\section*{Uehling shift of the Dirac $1s$ level with an extended nucleus}

\subsection*{Statement}

Units are $\hbar=c=1$; $m$ is the electron mass, $\zeta=Z\alpha<1$, $\gamma=\sqrt{1-\zeta^2}$ and $\lambda=\zeta m$. The nucleus is static. The vacuum polarisation is taken to first order in $\alpha$ and is linear in the nuclear charge (Uehling potential). The model nucleus has the charge density, normalised to one,
\begin{equation}
\rho(s)=\frac{\Lambda^2}{4\pi s}\,e^{-\Lambda s},\qquad
r_N^2=\langle s^2\rangle=\frac{6}{\Lambda^2}.
\label{rho}
\end{equation}
The energy $W_\Lambda$ is the expectation value of the Uehling potential of this nucleus in the $1s$ state of the point-Coulomb Dirac Hamiltonian. The spread of the charge also alters the Coulomb potential that binds the electron. The mixed second-order energy of that alteration and the Uehling potential is a separate term, and it is not part of $W_\Lambda$. With
\begin{equation}
w(t)=\sqrt{t^2-1}\left(\frac1{t^2}+\frac1{2t^4}\right),\qquad
k(\mu)=\frac{\lambda}{\gamma}\left(\frac{2\lambda}{2\lambda+\mu}\right)^{2\gamma},\qquad \mu=2mt,
\label{defs}
\end{equation}
the result is
\begin{equation}
W_\Lambda=-\frac{2\alpha\zeta}{3\pi}\int_1^\infty dt\,w(t)\,
\frac{\Lambda^2}{\Lambda^2-\mu^2}\,\bigl[k(\mu)-k(\Lambda)\bigr].
\label{main}
\end{equation}
At $\mu=\Lambda$ the integrand takes its limiting value. For a point nucleus, $\Lambda\to\infty$, this becomes
\begin{equation}
W_0=-\frac{2\alpha}{3\pi}\,\frac{m\zeta^2}{\gamma}\int_1^\infty dt\,w(t)\left(\frac{\zeta}{\zeta+t}\right)^{2\gamma}
=\frac{\alpha}{\pi}\,\zeta^4m\left[-\frac4{15}+\frac{5\pi}{48}\,\zeta+O(\zeta^2\ln\zeta)\right].
\label{point}
\end{equation}
The nuclear size reduces the magnitude of the shift: $\delta=W_\Lambda-W_0>0$ for every finite $\Lambda$.

\subsection*{A wrong attempt}

\textbf{This attempt is wrong, and so is its answer.} The task is to find $W_\Lambda$ for a one-electron model ion with $Z=$ 82 and an assumed nuclear radius $r_N=$ 5.5 fm.

\begin{enumerate}
\item The Uehling potential of a point charge is
\begin{equation}
V_0(r)=-\frac{2\alpha\zeta}{3\pi}\int_1^\infty dt\,w(t)\,\frac{e^{-2mtr}}{r}.
\label{V0}
\end{equation}
\item The radius $r_N$ is small compared with the Compton length $1/m$. Therefore $\rho$ may be replaced by a delta function, and $V_0$ is the potential of the nucleus.
\item The expectation value of $V_0$ in the Dirac $1s$ state is the integral in (\ref{point}). The wrong answer is $W_\Lambda=$ −51.9 eV.
\end{enumerate}

\subsection*{The symptom}

The answer does not contain $r_N$, although the potential of the extended nucleus depends on it. A comparison of potentials shows that this matters at the given radius. The extended charge turns each factor $e^{-\mu r}/r$ into
\begin{equation}
v(r)=\frac{\Lambda^2}{\Lambda^2-\mu^2}\,\frac{e^{-\mu r}-e^{-\Lambda r}}{r}
=\frac{\Lambda^2}{\Lambda^2-\mu^2}\int_\mu^\Lambda e^{-ur}\,du ,
\label{v}
\end{equation}
as proved below. This function is positive and decreases with $r$, so the potential $V_\Lambda$ of the extended nucleus is lowest at the origin, where
\begin{equation}
V_\Lambda(0)=-\frac{2\alpha\zeta}{3\pi}\int_1^\infty dt\,w(t)\,\frac{\Lambda^2}{\Lambda+2mt}.
\label{V00}
\end{equation}
The integrand falls as $t^{-2}$ at large $t$, and the value is finite. For the model ion it is −3.52 × 10⁵ eV. The attempt, however, uses $V_0(r)=$ −8.32 × 10⁵ eV at $r=$ 1 fm, and a still lower potential at every smaller $r$. Throughout that sphere it gives the electron an energy below the minimum of the actual potential.

\subsection*{The faulty line}

Step 2 is at fault. The condition $mr_N\ll1$ makes $\mu r_N$ small for $t$ of order one, but the integral over $t$ extends to infinity and includes $\mu\geq\Lambda$. For $\mu\gg\Lambda$ the point nucleus gives $k(\mu)\propto\mu^{-2\gamma}$, whereas the extended nucleus gives $\Lambda^2k(\Lambda)/\mu^2$. Since $\gamma<1$, the point expression falls more slowly, and the difference between the exponents grows with $Z$.

\subsection*{Mended derivation}

\paragraph{Electron density.} For $\kappa=-1$ the radial Dirac equations in the potential $-\zeta/r$ are
\begin{equation}
G'-\frac Gr=\left(E+m+\frac{\zeta}{r}\right)F,\qquad
F'+\frac Fr=\left(m-E-\frac{\zeta}{r}\right)G .
\label{dirac}
\end{equation}
Insert $G=r^\gamma e^{-\lambda r}$ and $F=BG$. The terms in $1/r$ require $\gamma-1=\zeta B$ and $(\gamma+1)B=-\zeta$, which agree because $\gamma^2=1-\zeta^2$. The remaining terms require $-\lambda=(E+m)B$ and $-\lambda B=m-E$, which hold for $E=\gamma m$ and $\lambda=\zeta m$. Both components have the same radial form, so the normalised radial density is
\begin{equation}
P(r)=\frac{(2\lambda)^{2\gamma+1}}{\Gamma(2\gamma+1)}\,r^{2\gamma}e^{-2\lambda r}.
\label{P}
\end{equation}
The gamma integral then gives
\begin{equation}
\int_0^\infty P(r)\,\frac{e^{-\mu r}}{r}\,dr
=\frac{(2\lambda)^{2\gamma+1}}{\Gamma(2\gamma+1)}\,
\frac{\Gamma(2\gamma)}{(2\lambda+\mu)^{2\gamma}}=k(\mu).
\label{k}
\end{equation}

\paragraph{Potential of the extended nucleus.} The average of $e^{-\mu d}/d$ over a shell of radius $s$, with $d$ the distance from a point of the shell to the field point at $r$, is
\begin{equation}
\frac{e^{-\mu|r-s|}-e^{-\mu(r+s)}}{2\mu rs}.
\label{shell}
\end{equation}
Multiplication by $4\pi s^2\rho(s)=\Lambda^2s\,e^{-\Lambda s}$ and integration over $s$ give
\begin{align}
v(r)&=\frac{\Lambda^2}{2\mu r}\int_0^\infty ds\,e^{-\Lambda s}
\left[e^{-\mu|r-s|}-e^{-\mu(r+s)}\right]\notag\\
&=\frac{\Lambda^2}{2\mu r}\left(e^{-\mu r}-e^{-\Lambda r}\right)
\left[\frac1{\Lambda-\mu}-\frac1{\Lambda+\mu}\right],
\label{fold}
\end{align}
which is (\ref{v}). Its expectation value follows from (\ref{k}), used once with $\mu$ and once with $\Lambda$ as the decay constant. Summing over $t$ with the weight $w(t)$ proves (\ref{main}).

\paragraph{Sign and size of the correction.} Subtracting the point result under the integral gives
\begin{equation}
\delta=\frac{2\alpha\zeta}{3\pi}\int_1^\infty dt\,w(t)\,
\frac{\Lambda^2k(\Lambda)-\mu^2k(\mu)}{\Lambda^2-\mu^2}.
\label{delta}
\end{equation}
The logarithmic derivative of $\mu^2k(\mu)$ is $2/\mu-2\gamma/(2\lambda+\mu)$, which is positive. The numerator and the denominator therefore have the same sign, and $\delta>0$. For numerical work, $t=1/x$ maps the range to $0<x<1$, with
\begin{equation}
w(t)\,dt\;\to\;\sqrt{1-x^2}\left(1+\frac{x^2}{2}\right)\frac{dx}{x}.
\label{x}
\end{equation}

For the model ion, $\delta=$ 0.337 eV. The mended answer is
\[
W_\Lambda=W_0+\delta=\text{-51.54 eV}.
\]
The wrong answer is too large in magnitude by a fraction 0.00654 of the mended one.

\paragraph{Expansion for a point nucleus.} To the order shown in (\ref{point}), $\gamma$ may be set to one, and $[\zeta/(\zeta+t)]^2=\zeta^2(t^{-2}-2\zeta t^{-3}+\dots)$. The required integrals are
\begin{equation}
\int_1^\infty\frac{w(t)}{t^2}\,dt=\frac25,\qquad
\int_1^\infty\frac{w(t)}{t^3}\,dt=\frac{5\pi}{64}.
\label{ints}
\end{equation}
Multiplied by $-2/3$ and $+4/3$, they give $-4/15$ and $5\pi/48$.

\subsection*{Size of the error in hydrogen}

Take $Z=1$ and an assumed nuclear radius $r_N=$ 0.8 fm in the same charge model. The point formula gives $W_0/h=$ −2.15 × 10⁸ Hz, where $h$ is the Planck constant. Equation (\ref{delta}) gives the error made by neglecting the nuclear size:
\[
\delta/h=\text{21.4 Hz},\qquad
\delta/|W_0|=\text{9.93 \times 10^{-8}}.
\]
The point value is too low by this amount. The relative error is smaller than in the model ion with $Z=$ 82.

The leading term shows how this error depends on charge and radius. At fixed $\Lambda$ and to leading order in $\zeta$, the factor $\mu^{2-2\gamma}$ contained in $\mu^2k(\mu)$ differs from one by order $\zeta^2$. The term linear in $\zeta$ therefore follows from $\gamma=1$:
\begin{equation}
\mu^2k(\mu)\simeq4\lambda^3\left(1-\frac{4\lambda}{\mu}\right),\qquad
\frac{\Lambda^2k(\Lambda)-\mu^2k(\mu)}{\Lambda^2-\mu^2}
\simeq\frac{16\lambda^4}{\mu\Lambda(\Lambda+\mu)}.
\label{small}
\end{equation}
The equal constants $4\lambda^3$ cancel, which removes one power of $1/\zeta$ from the error. For $\Lambda\gg m$ the last expression becomes $8\lambda^4/(mt\Lambda^2)$. With $\int_1^\infty w(t)\,dt/t=9\pi/32$ and $\Lambda^2=6/r_N^2$,
\begin{equation}
\delta\simeq\frac{3\alpha\zeta^5m^3}{2\Lambda^2}
=\frac{\alpha(Z\alpha)^5}{4}\,m\,(mr_N)^2 .
\label{lead}
\end{equation}
For hydrogen this leading term alone is 20.0 Hz; the value of $\delta/h$ above comes from the full integral (\ref{delta}).

The full correction rises more steeply with $Z$ than the leading term, and the gap between the two curves widens towards heavy ions. Both are plotted for the same charge model with the radius held at $r_N=$ 5.5 fm. At $Z=$ 82 the full integral (\ref{delta}) is 23 times the leading term (\ref{lead}).

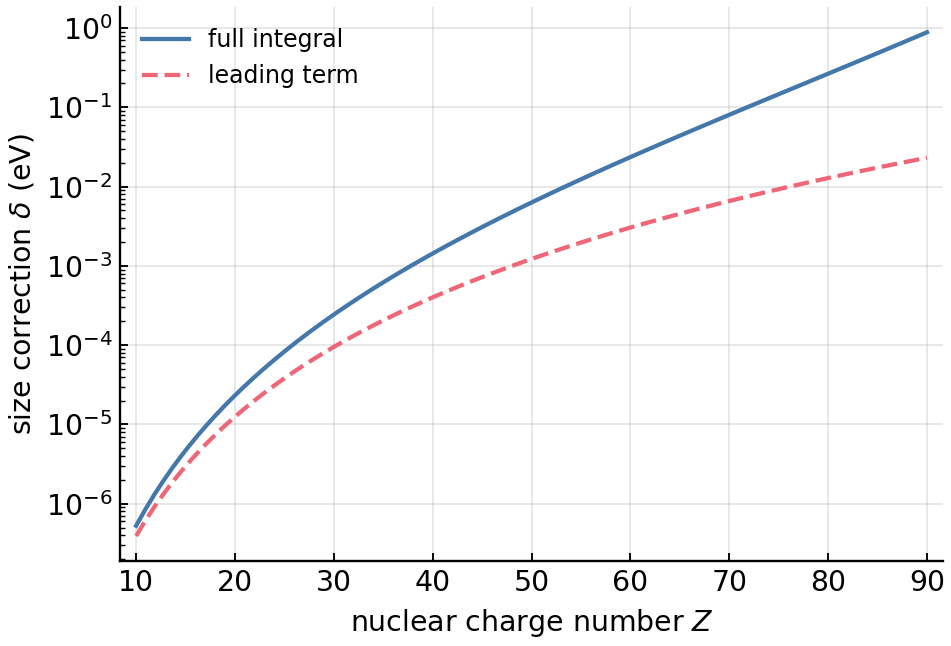

